\section*{Question: how thick does a glass film grow on silicon when the arrival of B$_2$O$_3$ sets the pace?}

I have a borosilicate glass film growing on silicon by the reaction
\begin{equation}
2\,\mathrm{B_2O_3} + 3\,\mathrm{Si} \rightarrow 3\,\mathrm{SiO_2} + 4\,\mathrm{B}.
\end{equation}
The source holds the B$_2$O$_3$ concentration at the outer face of the glass at $C_0$. At the silicon, B$_2$O$_3$ reacts as fast as it arrives, so its concentration there is zero. Each unit volume of new SiO$_2$ uses up $N$ molecules of B$_2$O$_3$. The diffusion coefficient $D$ is constant, the thickness $X(t)$ starts from zero, and I neglect the swelling of the glass by dissolved B$_2$O$_3$. My glass is rich, with $C_0/N = 1$.

The reaction sits at the silicon, so I would like to put the origin there and solve Fick's second law in that coordinate. Does this give the right $X(t)$? If not, how far off is it?

\section*{Answer}

It does not. Fick's second law in its plain form holds in a coordinate fixed to the glass, and the glass moves away from the silicon as it grows. The correct result is
\begin{equation}
X = 2q\sqrt{Dt}, \qquad \sqrt{\pi}\,q\,e^{q^2}\operatorname{erf}(q) = \frac{C_0}{N}.
\label{eq:result}
\end{equation}
With the origin on the silicon and no further change, the factor $e^{q^2}$ gets lost. For your glass the thickness then comes out 25.1\% too large.

\subsection*{What the numbers $C_0$ and $N$ mean}

Let $n$ be the number of SiO$_2$ units per volume of glass. The reaction uses two B$_2$O$_3$ for three SiO$_2$, so $N = 2n/3$. With $C_0 = N$, the outer face holds two B$_2$O$_3$ for every three SiO$_2$, which is a mole fraction of $2/5$.

Two further premises fix the motion. New SiO$_2$ forms at the silicon, and the source adds B$_2$O$_3$ but no SiO$_2$. The outer face therefore consists of the same SiO$_2$ throughout and moves with the glass. The released boron passes into the silicon and takes up no volume in the glass.

\subsection*{Wrong attempt: origin on the silicon, glass treated as if at rest}

\textbf{This derivation is wrong, and so is its result.} Let $y$ be the distance from the reacting silicon face into the glass, so that the outer face lies at $y = X(t)$. The attempt writes
\begin{equation}
\frac{\partial C}{\partial t} = D\,\frac{\partial^2 C}{\partial y^2}, \qquad C(0,t) = 0, \qquad C(X,t) = C_0.
\label{eq:wrongfick}
\end{equation}
With $\eta = y/(2\sqrt{Dt})$ and $C$ a function of $\eta$ alone, this becomes $C'' + 2\eta C' = 0$, so $C'$ is proportional to $e^{-\eta^2}$. The two boundary values then give
\begin{equation}
C = C_0\,\frac{\operatorname{erf}\!\left(y/2\sqrt{Dt}\right)}{\operatorname{erf}(q)}, \qquad X = 2q\sqrt{Dt}.
\label{eq:wrongprofile}
\end{equation}
B$_2$O$_3$ reaches the silicon at the rate $D\,\partial C/\partial y$ at $y=0$, and the reaction uses it at the rate $N\,dX/dt$:
\begin{equation}
\frac{C_0}{\operatorname{erf}(q)}\sqrt{\frac{D}{\pi t}} = N q\sqrt{\frac{D}{t}}
\quad\Longrightarrow\quad
\sqrt{\pi}\,q\operatorname{erf}(q) = \frac{C_0}{N} \quad \text{(wrong)}.
\label{eq:wrongq}
\end{equation}
For $C_0/N = 1$ the root is $q_{\mathrm{w}} = 0.7757$, where the subscript marks the wrong value.

\subsection*{The symptom: B$_2$O$_3$ from nowhere}

Count the molecules, all per unit area. Let $M$ be the amount dissolved in the glass and $S$ the amount that has entered through the outer face. Since that face moves with the glass, molecules enter through it by diffusion, at the rate
\begin{equation}
\frac{dS}{dt} = D\left.\frac{\partial C}{\partial y}\right|_{y=X}.
\end{equation}
Everything that entered must be either dissolved or used up, so $M + NX = S$. Now differentiate $M = \int_0^X C\,dy$ and insert the wrong equation (\ref{eq:wrongfick}):
\begin{equation}
\frac{dM}{dt} = C_0\frac{dX}{dt} + D\left.\frac{\partial C}{\partial y}\right|_{y=X} - D\left.\frac{\partial C}{\partial y}\right|_{y=0}
= C_0\frac{dX}{dt} + \frac{dS}{dt} - N\frac{dX}{dt}.
\end{equation}
Integration from the start, where all amounts are zero, gives
\begin{equation}
M + NX = S + C_0X.
\end{equation}
The attempt has created $C_0X$ molecules per unit area. In your case $C_0 = N$, and the balance reduces to $M = S$. The glass still holds every molecule that ever entered it, although the reaction has used up another $NX$. The molecules that made the whole film came from no source.

\subsection*{The faulty line}

The fault is the differential equation in (\ref{eq:wrongfick}). The boundary values are right, and so is the flux balance at the silicon.

Take a coordinate $x$ fixed to the glass, measured from the outer face towards the silicon. Then $y = X(t) - x$. A piece of glass keeps its $x$, so its distance $y$ from the silicon grows at the rate $dX/dt$. The chain rule gives
\begin{equation}
\left.\frac{\partial C}{\partial t}\right|_x = \left.\frac{\partial C}{\partial t}\right|_y + \frac{dX}{dt}\,\frac{\partial C}{\partial y}.
\end{equation}
Diffusion relative to the glass sets the left side equal to $D\,\partial^2 C/\partial x^2 = D\,\partial^2 C/\partial y^2$. With the origin on the silicon, the equation must therefore read
\begin{equation}
\frac{\partial C}{\partial t} + \frac{dX}{dt}\,\frac{\partial C}{\partial y} = D\,\frac{\partial^2 C}{\partial y^2}.
\label{eq:advect}
\end{equation}
The attempt dropped the second term. Integrated over the film, that term contributes $-C_0\,dX/dt$ to $dM/dt$, which cancels the surplus found above.

\subsection*{Mended derivation}

The coordinate $x$ removes the extra term. The outer face stays at $x=0$, the silicon lies at $x = X(t)$, and
\begin{equation}
\frac{\partial C}{\partial t} = D\,\frac{\partial^2 C}{\partial x^2}, \qquad C(0,t) = C_0, \qquad C(X,t) = 0.
\end{equation}
As before, a function of $x/(2\sqrt{Dt})$ alone solves this equation if it is a constant plus a multiple of the error function. The value at $x=0$ fixes the constant. The value at $x=X$ can stay zero if $X/(2\sqrt{Dt})$ keeps a fixed value $q$, which also satisfies $X(0)=0$:
\begin{equation}
C = C_0\left[1 - \frac{\operatorname{erf}\!\left(x/2\sqrt{Dt}\right)}{\operatorname{erf}(q)}\right], \qquad X = 2q\sqrt{Dt}.
\label{eq:profile}
\end{equation}
At the silicon, the arriving flux feeds the reaction. The moving interface sweeps up no dissolved B$_2$O$_3$, because $C=0$ there. Hence
\begin{equation}
-D\left.\frac{\partial C}{\partial x}\right|_{x=X} = N\,\frac{dX}{dt}
\quad\Longrightarrow\quad
\frac{C_0\,e^{-q^2}}{\operatorname{erf}(q)}\sqrt{\frac{D}{\pi t}} = Nq\sqrt{\frac{D}{t}}.
\end{equation}
Rearranged, this is the condition in (\ref{eq:result}). Its left side rises from zero without bound as $q$ grows, so each $C_0/N$ has one positive root. For $C_0/N = 1$ it is $q = 0.6201$.

You can keep your origin on the silicon if you use (\ref{eq:advect}). Putting $x = X-y$ into (\ref{eq:profile}) gives
\begin{equation}
C = C_0\left[1 - \frac{\operatorname{erf}\!\left(q - y/2\sqrt{Dt}\right)}{\operatorname{erf}(q)}\right],
\end{equation}
which solves (\ref{eq:advect}) and has the same slope at the silicon, apart from the sign that comes with the reversed axis. The condition on $q$ is therefore unchanged.

\subsection*{Two checks}

\textbf{Balance.} The profile (\ref{eq:profile}) gives
\begin{equation}
S = \frac{2C_0\sqrt{Dt}}{\sqrt{\pi}\operatorname{erf}(q)}, \qquad NX = S\,e^{-q^2}, \qquad M = S\left(1-e^{-q^2}\right).
\end{equation}
Now $M + NX = S$, as it must be. In your glass 68.1\% of the B$_2$O$_3$ that entered has reacted, and the rest is dissolved.

\textbf{An upper bound on the thickness.} Multiply the diffusion equation in $x$ by $x$, integrate over the film and use the boundary conditions:
\begin{equation}
\frac{d}{dt}\int_0^X xC\,dx = DX\left.\frac{\partial C}{\partial x}\right|_{x=X} + DC_0 = DC_0 - NX\frac{dX}{dt}.
\end{equation}
Integration in time gives
\begin{equation}
\frac{N X^2}{2} + \int_0^X xC\,dx = DC_0t.
\end{equation}
The integral is positive, so $X^2 < 2DC_0t/N$, or $q^2 < C_0/(2N)$. For your glass the bound on $q$ is 0.7071. The mended root lies below it, and the wrong root lies above it.

\subsection*{How large is the error?}

Write $s = C_0/N$. For small $s$, expanding the two conditions in powers of $q$ gives
\begin{equation}
q^2 = \frac{s}{2}\left(1 - \frac{s}{3} + \dots\right), \qquad
q_{\mathrm{w}}^2 = \frac{s}{2}\left(1 + \frac{s}{6} + \dots\right).
\end{equation}
Both start with $s/2$ and so share the dilute limit $X^2 = 2DC_0t/N$. Checking that limit cannot expose the slip. The first corrections have opposite signs, and the relative error in thickness begins as $s/4$. The full roots give:

\begin{center}
\begin{tabular}{cccc}
$C_0/N$ & $q$ (mended) & $q_{\mathrm{w}}$ (wrong) & excess thickness (\%) \\
\hline
0.1 & 0.2200 & 0.2255 & 2.49 \\
0.3 & 0.3699 & 0.3974 & 7.44 \\
1 & 0.6201 & 0.7757 & 25.1 \\
\end{tabular}
\end{center}

The last row is your glass. Since $X^2 = 4q^2Dt$, the wrong result overstates the growth constant $X^2/t$ by 56.5\%. If you planned the time for a chosen thickness with it, you would stop after 63.9\% of the time needed. These percentages depend on $C_0/N$ alone, because $D$ and $t$ cancel.

The wrong root rises above the dilute limit and the mended root falls below it, so the gap between them widens as the glass gets richer. The curves give the scaled thickness $X/(2\sqrt{Dt})$ against $C_0/N$ for both conditions, with the dilute limit $\sqrt{C_0/(2N)}$ between them. Your glass lies at the right edge.

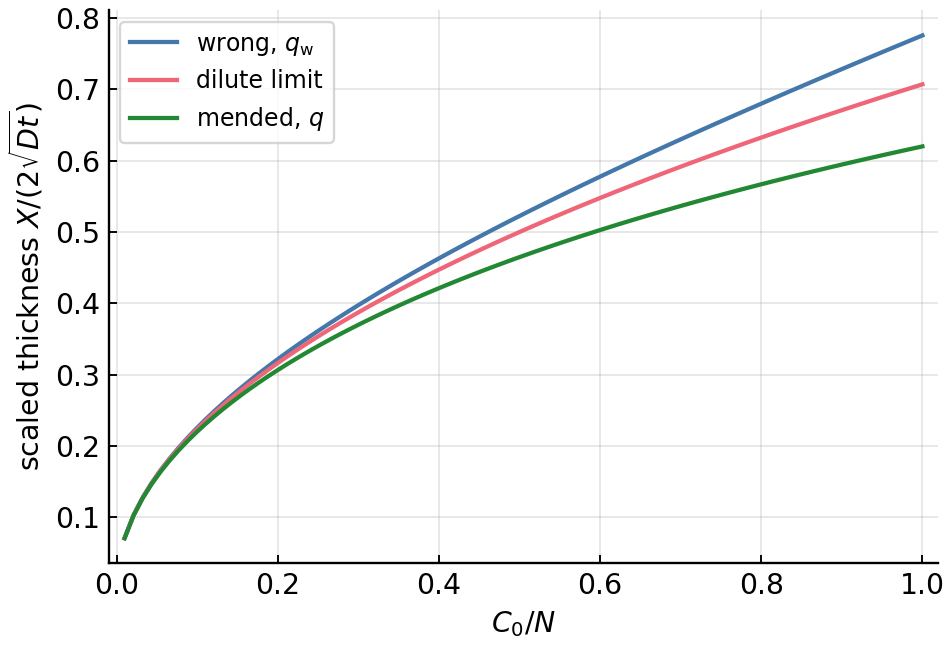

To put lengths to them, take a model film with an assumed $D = 0.1$ nm$^2$/s and a growth time of 1800 s. The mended formula gives $X = 16.6$ nm. The wrong one gives 20.8 nm, an excess of 4.18 nm.